\section*{Crystal anisotropy of the bonding front speed}

The bonding front is the line that separates the bonded part of a wafer pair from the part that is still open. In the model of this page the front advances because closing the gap releases the work of adhesion, and this work is dissipated in the gas that has to flow out of the gap. The resistance to that flow depends on the shape of the gap, the shape depends on the bending stiffness of the wafers, and in a cubic crystal the stiffness depends on the direction of bending. For two identical, aligned (001) wafers the steps below lead to
\begin{equation}
\frac{V_{[100]}}{V_{[110]}}=\left(\frac{Q_{11}+Q_{12}+2C_{44}}{2Q_{11}}\right)^{1/4},
\label{eq:result}
\end{equation}
where
\begin{equation}
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}}.
\label{eq:Qdef}
\end{equation}
Here $V_{[100]}$ and $V_{[110]}$ are the speeds of straight fronts whose normals point along $[100]$ and $[110]$, and $C_{11}$, $C_{12}$, $C_{44}$ are the elastic constants of the crystal.

\subsection*{Conventions}

The axes $x_1$, $x_2$, $x_3$ lie along $[100]$, $[010]$, $[001]$, with $x_3$ normal to the wafers. The strain $\varepsilon_{ij}$ is the tensor strain, so Hooke's law reads $\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$ and $\sigma_{12}=2C_{44}\varepsilon_{12}$, with the other components following by cyclic permutation. The crystal is mechanically stable: $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$, which makes the strain energy positive for every nonzero strain.

The unit normal of the front, $\mathbf n=(\cos\theta,\sin\theta)$, lies in the wafer plane and points from the bonded side to the open side. Thus $\theta=0$ is motion along $[100]$ and $\theta=\pi/4$ is motion along $[110]$. The coordinate along $\mathbf n$ is $X=x_1\cos\theta+x_2\sin\theta$, time is $t$, and $x=X-Vt$ is the coordinate that moves with a front of speed $V$. A prime means $\mathrm d/\mathrm dx$, and the subscripts $X$ and $t$ mean partial derivatives. The gas pressure $p$ is measured from the ambient pressure, which acts on the outer faces of the wafers. Fluxes and powers are given per unit length of front.

\subsection*{Premises}

\begin{description}
\item[P1, wafers.] The two wafers are identical cubic crystals of thickness $b$, with (001) faces and parallel cube axes, and they are unbounded in their plane. Each is deflected by $w$ away from the plane of contact, so the gap is $h=2w$.

\item[P2, bending.] Each wafer is a linear Kirchhoff plate: normals to the mid-plane stay straight and normal, the mid-plane is not stretched, and $\sigma_{33}=0$ in Hooke's law. The linear equations are applied over the whole open region. Inertia, weight and tangential loads are left out.

\item[P3, front.] The front is straight and moves at a constant speed $V>0$ with an unchanging profile, so $h$ and $p$ are functions of $x$. Far ahead of it, the pressure $p$ and the curvature $h''$ tend to zero.

\item[P4, gas.] The gas is Newtonian and incompressible, has viscosity $\eta$ and does not slip at the walls. Its flow obeys the lubrication equations, in which the pressure is uniform across the gap and inertia is left out. No gas remains behind the front.

\item[P5, tip zone.] The zone in which the gap is smaller than a length $h_c$, called the gap scale, is not resolved. It contains the adhesive forces, travels unchanged with the front and dissipates nothing. Closing a unit area of gap releases the work of adhesion $\Gamma$, counted for both surfaces together. For $h\ge h_c$ the profile is taken to be the power-law solution of the equations of plate and gas.

\item[P6, equal gap scale.] The quantities $h_c$, $\Gamma$ and $\eta$ are the same for every direction $\theta$.
\end{description}

\subsection*{Step 1. Strain energy under plane stress}

By P2 the transverse shear strains $\varepsilon_{13}$ and $\varepsilon_{23}$ vanish. The strain energy per unit volume, $u=\frac12\sigma_{ij}\varepsilon_{ij}$ with summation over repeated indices, is then
\begin{equation}
u=\tfrac12C_{11}\left(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2\right)
+C_{12}\left(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11}\right)
+2C_{44}\varepsilon_{12}^2 .
\label{eq:u3}
\end{equation}
The condition $\sigma_{33}=C_{11}\varepsilon_{33}+C_{12}(\varepsilon_{11}+\varepsilon_{22})=0$ fixes the strain through the thickness:
\begin{equation}
\varepsilon_{33}=-\frac{C_{12}}{C_{11}}\left(\varepsilon_{11}+\varepsilon_{22}\right).
\end{equation}
With this value, the terms of Eq.~\eqref{eq:u3} that contain $\varepsilon_{33}$ add up to $-C_{12}^2(\varepsilon_{11}+\varepsilon_{22})^2/(2C_{11})$. Expanding the square and collecting terms gives
\begin{equation}
u=\tfrac12Q_{11}\left(\varepsilon_{11}^2+\varepsilon_{22}^2\right)+Q_{12}\,\varepsilon_{11}\varepsilon_{22}+2C_{44}\varepsilon_{12}^2 ,
\label{eq:u2}
\end{equation}
with $Q_{11}$ and $Q_{12}$ as defined in Eq.~\eqref{eq:Qdef}. The shear constant $C_{44}$ is unchanged because $\varepsilon_{12}$ does not enter $\sigma_{33}$.

\subsection*{Step 2. Bending stiffness for a straight front}

Let $z$ be the distance from the mid-plane of one wafer, positive away from the gap. In a Kirchhoff plate the in-plane strains are $\varepsilon_{ij}=-z\,\partial^2w/\partial x_i\partial x_j$ for $i,j=1,2$. By P3 the deflection depends on position through $X$, so each derivative $\partial/\partial x_i$ becomes $n_i\,\partial/\partial X$, and
\begin{equation}
\varepsilon_{11}=-z\,w_{XX}\cos^2\theta,\qquad
\varepsilon_{22}=-z\,w_{XX}\sin^2\theta,\qquad
\varepsilon_{12}=-z\,w_{XX}\sin\theta\cos\theta .
\end{equation}
Substitution in Eq.~\eqref{eq:u2} gives $u=\frac12Q(\theta)z^2w_{XX}^2$, with the bending modulus
\begin{equation}
Q(\theta)=Q_{11}\left(\cos^4\theta+\sin^4\theta\right)+2\left(Q_{12}+2C_{44}\right)\sin^2\theta\cos^2\theta .
\end{equation}
This modulus is positive because $u$ is positive. We now use $\cos^4\theta+\sin^4\theta=1-2\sin^2\theta\cos^2\theta$, the double-angle formula, and the relation $Q_{11}-Q_{12}=C_{11}-C_{12}$ that follows from Eq.~\eqref{eq:Qdef}. The result is
\begin{equation}
Q(\theta)=Q_{11}+\tfrac12H\sin^22\theta,\qquad H=2C_{44}+C_{12}-C_{11}.
\label{eq:Qtheta}
\end{equation}
For the two directions of interest,
\begin{equation}
Q(0)=Q_{11},\qquad Q(\pi/4)=Q_{11}+\tfrac12H=\tfrac12\left(Q_{11}+Q_{12}+2C_{44}\right).
\label{eq:Qends}
\end{equation}

Integrating $u$ from $z=-b/2$ to $z=b/2$ gives the bending energy per unit area of one wafer,
\begin{equation}
e=\tfrac12D\,w_{XX}^2,\qquad D(\theta)=\frac{Q(\theta)\,b^3}{12}.
\label{eq:D}
\end{equation}
By P1 the front makes the same angle with the cube axes in both wafers. They therefore have the same stiffness $D$, and the same pressure deflects them equally, in agreement with $h=2w$.

Since $w$ does not vary along the front, no bending or twisting moment does, and equilibrium follows from making the functional $\int(e-pw)\,\mathrm dX$ stationary at a given load $p$. A variation $\delta w$ that vanishes outside a finite interval changes it by $\int(Dw_{XX}\,\delta w_{XX}-p\,\delta w)\,\mathrm dX$. Two integrations by parts turn this into $\int(Dw_{XXXX}-p)\,\delta w\,\mathrm dX$, so $Dw_{XXXX}=p$. In terms of the gap,
\begin{equation}
\tfrac12D\,h''''=p .
\label{eq:plate}
\end{equation}

\subsection*{Step 3. Flow of the gas}

Let $\zeta$ be the distance from the middle of the gap and $v$ the gas velocity along $\mathbf n$ in the rest frame of the wafers. By P4 the momentum balance is $\eta\,\partial^2v/\partial\zeta^2=p'$, with $v=0$ at $\zeta=\pm h/2$. Integrating twice gives the velocity, and one further integration across the gap gives the volume flux $q$:
\begin{equation}
v=\frac{p'}{2\eta}\left(\zeta^2-\frac{h^2}{4}\right),\qquad
q=\int_{-h/2}^{h/2}v\,\mathrm d\zeta=-\frac{h^3}{12\eta}\,p' .
\label{eq:flux}
\end{equation}
Conservation of gas volume requires $h_t+q_X=0$. For a steady profile $h_t=-Vh'$, so $(q-Vh)'=0$. The constant $q-Vh$ is the flux through a section that moves with the front. It is zero, because the tip zone keeps its gas content (P5) and no gas remains behind it (P4). Hence $q=Vh$, and Eq.~\eqref{eq:flux} gives
\begin{equation}
p'=-\frac{12\eta V}{h^2}.
\label{eq:grad}
\end{equation}
The pressure thus falls in the direction of motion and drives the gas ahead of the front at a mean velocity $V$. The power dissipated per unit wafer area follows from Eqs.~\eqref{eq:flux} and \eqref{eq:grad}:
\begin{equation}
\phi=\int_{-h/2}^{h/2}\eta\left(\frac{\partial v}{\partial\zeta}\right)^2\mathrm d\zeta
=\frac{h^3p'^2}{12\eta}=\frac{12\eta V^2}{h}.
\label{eq:phi}
\end{equation}

\subsection*{Step 4. Shape of the gap}

Differentiating Eq.~\eqref{eq:plate} once and inserting Eq.~\eqref{eq:grad} eliminates the pressure:
\begin{equation}
h^2\,\frac{\mathrm d^5h}{\mathrm dx^5}=-\frac{24\eta V}{D}.
\label{eq:ode}
\end{equation}
Following P5, we seek a solution $h=Ax^m$, with the origin of $x$ at the point where this power law extrapolates to zero gap. The left side of Eq.~\eqref{eq:ode} becomes $A^3m(m-1)(m-2)(m-3)(m-4)\,x^{3m-5}$. It has to equal a nonzero constant, which requires $m=5/3$. The first four derivatives are then
\begin{equation}
h'=\tfrac53Ax^{2/3},\quad
h''=\tfrac{10}{9}Ax^{-1/3},\quad
h'''=-\tfrac{10}{27}Ax^{-4/3},\quad
h''''=\tfrac{40}{81}Ax^{-7/3},
\label{eq:derivs}
\end{equation}
and the fifth is $-\frac{280}{243}Ax^{-10/3}$. Equation~\eqref{eq:ode} reduces to $\frac{280}{243}A^3=24\eta V/D$, so
\begin{equation}
h=Ax^{5/3},\qquad A^3=\frac{729}{35}\,\frac{\eta V}{D}.
\label{eq:profile}
\end{equation}
The amplitude $A$ is positive for $V>0$, as an open gap requires. The pressure follows from Eq.~\eqref{eq:plate}:
\begin{equation}
p=\frac{20}{81}\,DA\,x^{-7/3}=\frac{20}{81}\,\frac{Dh}{x^4}.
\label{eq:p}
\end{equation}
Both $p$ and $h''$ tend to zero as $x\to\infty$, so the conditions of P3 are met. Equation~\eqref{eq:profile} is a solution for every positive $V$, and one more condition is needed to fix the speed.

\subsection*{Step 5. Energy balance}

That condition is the conservation of energy in the tip zone, and to state it we need the energy flux through a section of the pair. Differentiating $e$ in Eq.~\eqref{eq:D} with respect to time and using $Dw_{XXXX}=p$ gives, for one wafer,
\begin{equation}
e_t+F_X=p\,w_t,\qquad F=D\left(w_{XXX}\,w_t-w_{XX}\,w_{Xt}\right).
\end{equation}
The right side is the power that the gas delivers to a unit area of the wafer, so $F$ is the power transmitted along the wafer by the shear force and the bending moment. For a steady profile $w_t=-Vw'$, and therefore $F=VD\,(w''^2-w'w''')$.

A section that moves with the front sweeps up stored energy at the rate $Ve$, so each wafer carries $F-Ve$ through it. The gas pressure transmits the further power $pq=Vph$. With $w=h/2$, the total power passed forward through the section is $2(F-Ve)+pq=VJ$, where
\begin{equation}
J(x)=\tfrac14D\,h''^2-\tfrac12D\,h'h'''+p\,h .
\label{eq:J}
\end{equation}
When $J$ is differentiated, the two terms in $h''h'''$ cancel, and $-\frac12Dh'h''''$ cancels $ph'$ by Eq.~\eqref{eq:plate}. What remains is
\begin{equation}
J'=h\,p'=-\frac{12\eta V}{h}=-\frac{\phi}{V},
\label{eq:Jprime}
\end{equation}
so the power $VJ$ decreases along the gap by the amount that the gas dissipates according to Eq.~\eqref{eq:phi}. Inserting Eqs.~\eqref{eq:derivs} and \eqref{eq:p} in Eq.~\eqref{eq:J} gives
\begin{equation}
J=\left(\frac{25}{81}+\frac{25}{81}+\frac{20}{81}\right)DA^2x^{-2/3}=\frac{70}{81}\,\frac{Dh^2}{x^4}.
\label{eq:Jpower}
\end{equation}
This tends to zero as $x\to\infty$, so no energy is carried off to infinity.

Let $x_c$ be the position of the edge of the tip zone, defined by $Ax_c^{5/3}=h_c$. The zone releases the power $\Gamma V$. By P5 it neither dissipates energy nor changes its store of energy, and no power passes through the flat, resting wafers behind it. The whole of $\Gamma V$ therefore passes forward through the section at $x_c$:
\begin{equation}
J(x_c)=\Gamma .
\label{eq:balance}
\end{equation}

\subsection*{Step 6. Speed of the front}

Equations~\eqref{eq:Jpower} and \eqref{eq:balance} give $\Gamma=70Dh_c^2/(81x_c^4)$, which fixes the length of the tip zone:
\begin{equation}
x_c=\frac13\left(\frac{70\,Dh_c^2}{\Gamma}\right)^{1/4}.
\label{eq:xc}
\end{equation}
Integrating Eq.~\eqref{eq:Jprime} from $x_c$ to infinity, where $J$ vanishes, expresses the same balance through the dissipation:
\begin{equation}
\Gamma=12\eta V\int_{x_c}^{\infty}\frac{\mathrm dx}{Ax^{5/3}}
=\frac{18\eta V}{Ax_c^{2/3}}=18\,\eta V\,\frac{x_c}{h_c}.
\label{eq:diss}
\end{equation}
Solving for $V$ and inserting Eq.~\eqref{eq:xc} gives the speed,
\begin{equation}
V=\frac{\Gamma h_c}{18\,\eta\,x_c}=\frac{1}{6\eta}\left(\frac{\Gamma^5h_c^2}{70\,D}\right)^{1/4}.
\label{eq:V}
\end{equation}
With Eq.~\eqref{eq:xc}, the gap and the pressure for $x\ge x_c$ take the form
\begin{equation}
h=h_c\left(\frac{x}{x_c}\right)^{5/3},\qquad
p=p_c\left(\frac{x}{x_c}\right)^{-7/3},\qquad
p_c=\frac{2\Gamma}{7h_c}.
\label{eq:scaled}
\end{equation}
The stiffness enters these profiles through $x_c$ and is absent from $p_c$. A stiffer pair thus spreads the same pressure drop over a narrow channel that is longer in proportion to $D^{1/4}$, and its front is slower by the same factor.

\subsection*{Step 7. Dependence on direction}

By P6, the one quantity in Eq.~\eqref{eq:V} that changes with $\theta$ is $D$. The factors $\eta$, $\Gamma$, $h_c$ and $b$ therefore cancel from a ratio of speeds, and Eqs.~\eqref{eq:D} and \eqref{eq:Qtheta} give
\begin{equation}
\frac{V(\theta)}{V(0)}=\left(\frac{Q(0)}{Q(\theta)}\right)^{1/4}
=\left(1+\frac{H}{2Q_{11}}\sin^22\theta\right)^{-1/4}.
\label{eq:Vtheta}
\end{equation}
Setting $\theta=\pi/4$, inverting and using Eq.~\eqref{eq:Qends} yields
\begin{equation}
\frac{V_{[100]}}{V_{[110]}}=\left(1+\frac{H}{2Q_{11}}\right)^{1/4}
=\left(\frac{Q_{11}+Q_{12}+2C_{44}}{2Q_{11}}\right)^{1/4},
\end{equation}
which is Eq.~\eqref{eq:result}, valid under P1 to P6.

The function $\sin^22\theta$ has period $\pi/2$ and rises monotonically from 0 to 1 between $\theta=0$ and $\theta=\pi/4$. The speed consequently has fourfold symmetry and takes its extreme values along the in-plane $\langle100\rangle$ and $\langle110\rangle$ directions. In terms of the Zener ratio $Z=2C_{44}/(C_{11}-C_{12})$ we have $H=(C_{11}-C_{12})(Z-1)$, and the first factor is positive by stability. For $Z>1$ the front is fastest along $\langle100\rangle$, for $Z<1$ it is fastest along $\langle110\rangle$, and for $Z=1$ its speed is independent of direction.

The role of P6 can be read from Eq.~\eqref{eq:V}. If the gap scale and the work of adhesion are allowed to differ between the two directions, the right side of Eq.~\eqref{eq:result} is multiplied by
\begin{equation}
\left(\frac{h_{c,[100]}}{h_{c,[110]}}\right)^{1/2}\left(\frac{\Gamma_{[100]}}{\Gamma_{[110]}}\right)^{5/4}.
\label{eq:unequal}
\end{equation}

\subsection*{Step 8. The same ratio from general local laws}

The ratio can also be derived without the incompressible gas of P4 and the power law of P5. Keep P1 to P3, and replace P4 to P6 by three local laws that hold for all $x$. The surfaces attract each other with a force $f(h)$ per unit area, the gas has a density $\rho(p)$, and its mass flux is $j=-K(h,p)\,p'$. Far behind the front the gap and the pressure tend to constant values, so that $j$ vanishes there and a gas mass $m_b$ per unit area remains. The functions $f$, $\rho$ and $K$ and these limiting values are taken to be independent of $\theta$.

Conservation of mass, $(\rho h)_t+j_X=0$, integrates as in Step 3 to $j-V\rho h=-Vm_b$. The attraction adds to the load in Eq.~\eqref{eq:plate}, so the steady front obeys
\begin{equation}
\tfrac12D\,h''''=p-f(h),\qquad -K(h,p)\,p'=V\left[\rho(p)\,h-m_b\right].
\label{eq:general}
\end{equation}
Suppose that $h_1(x)$, $p_1(x)$ and $V_1$ solve these equations for a stiffness $D_1$. For another stiffness $D_2$, define
\begin{equation}
\lambda=\left(\frac{D_2}{D_1}\right)^{1/4},\qquad
h_2(x)=h_1(x/\lambda),\qquad p_2(x)=p_1(x/\lambda),\qquad V_2=\frac{V_1}{\lambda}.
\end{equation}
Each derivative with respect to $x$ brings a factor $1/\lambda$. In the first of Eqs.~\eqref{eq:general}, the factor $\lambda^{-4}$ from the fourth derivative turns $D_2$ into $D_1$, so the equation is satisfied. In the second, both sides acquire the factor $1/\lambda$, so it is satisfied too. The conditions far behind and far ahead of the front are unchanged by the stretch.

The stretch can be inverted, so it pairs the solutions for $D_1$ one to one with those for $D_2$, at equal values of $VD^{1/4}$. Provided that Eqs.~\eqref{eq:general} select a single speed for one direction, they do so for every direction, and $V(\theta)\,D(\theta)^{1/4}$ is constant. Equations~\eqref{eq:Vtheta} and \eqref{eq:result} then follow as in Step 7, for a compressible gas as well as an incompressible one.

\subsection*{Numerical illustration: a model of an aligned cubic SiC (001) pair}

We represent an aligned pair of cubic SiC (001) wafers by a model cubic crystal with the assumed round constants $C_{11}=400$~GPa, $C_{12}=150$~GPa and $C_{44}=250$~GPa. We also assume a wafer thickness $b=0.3$~mm, a work of adhesion $\Gamma=0.02$~J/m$^2$, a gap scale $h_c=200$~nm and a gas viscosity $\eta=2 \times 10^{-5}$~Pa\,s. All values below belong to this model under P1 to P6 and are not measured properties of SiC.

Equation~\eqref{eq:Qdef} gives $Q_{11}=343.75$~GPa and $Q_{12}=93.75$~GPa. The anisotropy constant is $H=250$~GPa and the Zener ratio is $Z=2$. Since $Z>1$, the front is fastest along $\langle100\rangle$. By Eq.~\eqref{eq:scaled}, the pressure at the edge of the tip zone exceeds the ambient pressure by $p_c=28.6$~kPa in every direction. Equations~\eqref{eq:Qtheta}, \eqref{eq:D}, \eqref{eq:xc} and \eqref{eq:V} give, in turn, the four quantities in the table.

\begin{center}
\begin{tabular}{lcccc}
\hline
$\theta$ & $Q$ (GPa) & $D$ (N\,m) & $x_c$ (mm) & $V$ (mm/s) \\
\hline
$0$, along $[100]$ & 343.75 & 0.773 & 1.075 & 10.33 \\
$\pi/12$ & 375.00 & 0.844 & 1.099 & 10.11 \\
$\pi/6$ & 437.50 & 0.984 & 1.142 & 9.73 \\
$\pi/4$, along $[110]$ & 468.75 & 1.055 & 1.162 & 9.56 \\
\hline
\end{tabular}
\end{center}

The model pair is stiffer along $[110]$ than along $[100]$ by the factor $Q(\pi/4)/Q(0)=1.364$, and Eq.~\eqref{eq:result} gives the fourth root of this factor:
\begin{equation}
\frac{V_{[100]}}{V_{[110]}}=1.081.
\end{equation}
By Eq.~\eqref{eq:unequal}, the two speeds would coincide at equal $\Gamma$ if the gap scale along $[110]$ were $1.168$ times that along $[100]$. At equal gap scale the model front runs $8.1$\,\% faster along $[100]$ than along $[110]$, a figure that is set by the three assumed elastic constants and is independent of $b$, $\Gamma$, $h_c$ and $\eta$.

The direction $\theta$ runs in the figure through one period, from $[100]$ to $[010]$, and the speed of Eq.~\eqref{eq:V} is plotted for the model pair and for two crystals with $C_{44}$ lowered to 125~GPa ($Z=1$) and 62.5~GPa ($Z=1/2$), all other parameters being held fixed. The curves meet at 10.33~mm/s along the cube axes, where the bending stiffness does not contain $C_{44}$. Along $[110]$ the speed of the model pair has its minimum of 9.56~mm/s, which flattens out for $Z=1$ and becomes a maximum for $Z=1/2$.

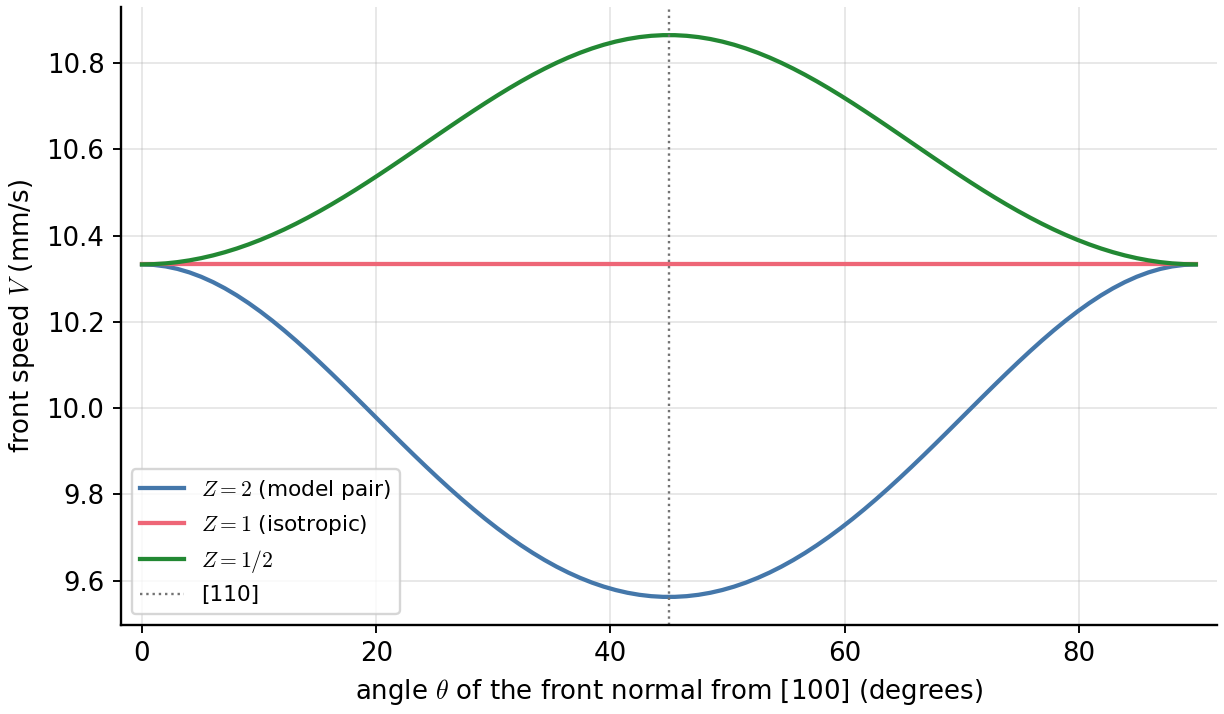

